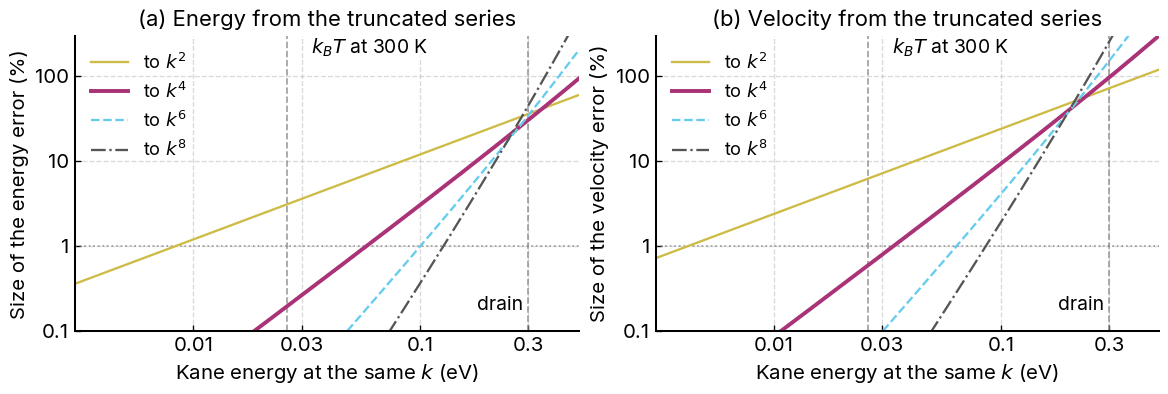

The conduction band of InGaAs is modelled here by the Kane law $E(1+\alpha E)=\gamma$, with $\gamma=\hbar^2k^2/2m$, band-edge mass $m$ and a rough $\alpha=1.2$ /eV. Both panels measure truncated series in $k$ against this law, which is itself an approximation. The task is to choose a series for a simulator that needs electron velocities within 1 % up to 0.05 eV.

**Derivation.** Let a series miss the Kane energy by $\delta E$ at the same $k$. Since $v=\hbar^{-1}dE/dk$, the chain rule gives

$$\frac{\delta v}{v}=\frac{d(\delta E)/dk}{dE/dk}=\frac{d(\delta E)}{dE}.$$

Write $\delta E=E\,\varepsilon$, where $\varepsilon$ is the relative energy error. Then

$$\frac{\delta v}{v}=\varepsilon\,(1+p),\qquad p=\frac{d\ln|\varepsilon|}{d\ln E}.$$

Here $p$ is the slope of a line in panel (a), counted in decades per decade. The slope of the energy error thus fixes the velocity error.

**Test.** In (a), the magenta line climbs two decades, from 0.1 % to 10 %, while the energy grows about tenfold, so $p\approx2$. At 0.1 eV it reads about 3 %. The prediction for (b) is $3\times3\,\%=9\,\%$, and the magenta line there passes just under the 10 % gridline.

The rule also says that where two lines cross in (a), the steeper one already has the larger velocity error. The crossings in (b) must therefore lie further left, as they do.

**Choice.** Go to 0.05 eV, just left of midway between the 0.03 and 0.1 ticks. The $k^4$ series meets the 1 % limit in (a), but its factor of three lifts it over the dotted line in (b). One more term is enough.

For electrons reaching the drain at 0.3 eV, follow the right-hand dashed line up panel (b) and note the order in which it meets the curves. Each added term now makes the velocity worse. Use the unexpanded law there: $E=[\sqrt{1+4\alpha\gamma}-1]/(2\alpha)$.